# Size scaling of the minimum step spacing in a bunch

## Statement

Steps descend along $+x$ in a periodic train of bunches, with $N$ steps per period and mean spacing $\ell$. The terraces have widths $l_i$. The step energy per unit length is $\sum_i g/l_i^2$, $\Omega$ is the area per atom, and direct current exerts a step-down force $F>0$ on each adatom. Define

$$\kappa=\frac{F\ell}{2g\Omega},\qquad r=\frac{1}{\kappa\ell^3}.$$

For attachment-limited kinetics, a stationary bunch with one wide terrace per period has, as $r\to0$ at fixed $N$, the inner terraces

$$l_i=\left[\frac{2}{\kappa\,i(N-i)}\right]^{1/3},\qquad i=1,\dots,N-1 .$$

Hence, for even $N$,

$$l_{\min}=2\kappa^{-1/3}N^{-2/3}.$$

For odd $N$, $N^2-1$ replaces $N^2$. The bunch width $L=\sum_{i=1}^{N-1} l_i$ obeys, as $N\to\infty$ in this limit,

$$L\simeq(2/\kappa)^{1/3}\,\mathrm{B}(\tfrac23,\tfrac23)\,N^{1/3},$$

where $\mathrm B$ is the beta function.

## Smallest model: two steps against four

With $y_i=l_i^{-3}$, two steps give $y_1=\kappa/2$. Four steps give

$$\begin{pmatrix}2&-1&0\\-1&2&-1\\0&-1&2\end{pmatrix}\begin{pmatrix}y_1\\y_2\\y_3\end{pmatrix}=\kappa\begin{pmatrix}1\\1\\1\end{pmatrix},\qquad y=\kappa\left(\tfrac32,\,2,\,\tfrac32\right).$$

Therefore $l_{\min}(4)/l_{\min}(2)=2^{-2/3}$, as the general law requires.

Numbers are for a model vicinal metal surface of W(110) type, with prescribed $\ell=$ 100 nm and assumed $F=$ 10⁻⁷ eV/nm, $g=$ 0.01 eV nm and $\Omega=$ 0.07 nm². They describe the model, not tungsten. The finite-$r$ column solves the full periodic balance derived below.

| $N$ | $l_{\min}$, $r\to0$ (nm) | $l_{\min}$, finite $r$ (nm) | $L$ / asymptotic $L$, $r\to0$ |
|---|---|---|---|
| 2 | 6.54 | 6.69 | 0.387 |
| 4 | 4.12 | 4.18 | 0.619 |
| 20 | 1.41 | – | 0.871 |

## Proof

**Current.** Let $k$ be the attachment coefficient on each side of a step, $D$ the diffusion coefficient and $c_0$ the equilibrium adatom density. To first order in $F$ and the step chemical potentials $\mu_i$, and for all $l_i\ll D/k$, the two attachment conditions and the drift along terrace $i$ give

$$j_i=\frac{kc_0}{2k_BT}\left(\mu_i-\mu_{i+1}+Fl_i\right).$$

Differentiating the energy with respect to the position of step $i$ gives

$$\mu_i=2g\Omega\,(y_i-y_{i-1}).$$

**Balance.** Without deposition or evaporation, stationary steps require $j_i=j$. Put $Q=2k_BTj/(kc_0)$. Summing over a period cancels the $\mu_i$, so $Q=F\ell$, independent of $N$. Thus

$$y_{i+1}-2y_i+y_{i-1}=-\kappa\left(1-\frac{l_i}{\ell}\right),$$

with indices modulo $N$.

**Limit.** For inner widths of order $\kappa^{-1/3}$, $l_i/\ell$ is of order $r^{1/3}$. The wide terrace has $y_0/\kappa$ of order $r$. Both vanish, leaving a constant second difference $-\kappa$ with $y_0=y_N=0$. Its solution is $y_i=\kappa i(N-i)/2$, which is largest at the middle.

Both curves approach 1 from above as $r$ falls, with $N=4$ closer to the limit than $N=2$ throughout. They show $l_{\min}$ from the full periodic balance, divided by its $r\to0$ value at the same $N$ and $\kappa$. At the model surface's $r=$ 1.40 × 10⁻⁴, the excess is 2.3% for two steps and 1.5% for four.

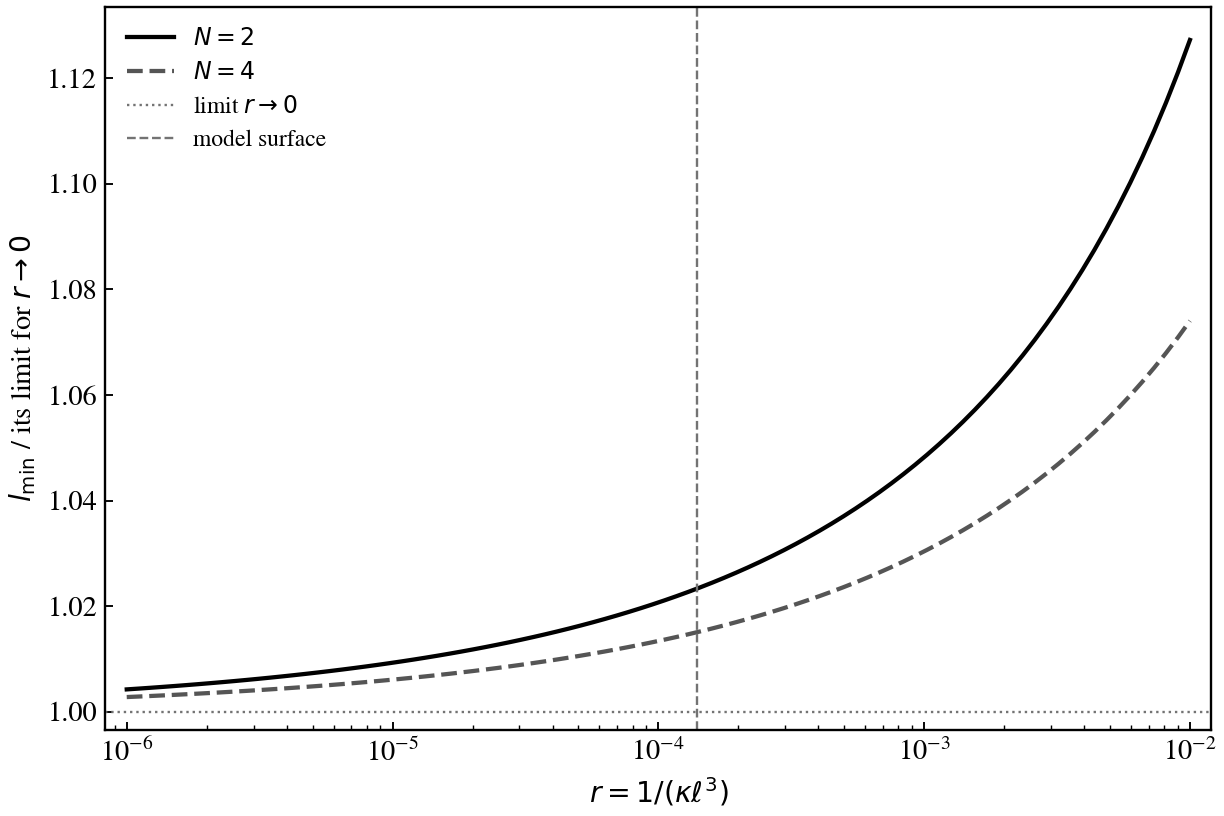

**Width.** The sum $\sum_i[i(N-i)]^{-1/3}$, divided by $N^{1/3}$, is a Riemann sum of $[t(1-t)]^{-1/3}$. This function is integrable and monotone on each half of $(0,1)$, so the sum tends to $\mathrm B(\tfrac23,\tfrac23)$.

## Comparison with the continuum balance

Let $m=1/l$ be the step density and $n$ the step count, with $dn=m\,dx$. Then $\mu=3g\Omega(m^2)_x$, and the balance becomes

$$A(m^2)_{xx}=B-Jm,\qquad A=3g\Omega,\quad B=F,\quad J=F\ell .$$

Inside the bunch $B/(Jm)=l/\ell\to0$. The remaining equation is solved by $m^3=\kappa n(N-n)/2$, with $m=0$ at both edges. Its maximum gives the same $l_{\min}$ as the discrete model for even $N$, and $\int_0^N dn/m$ gives the asymptotic $L$.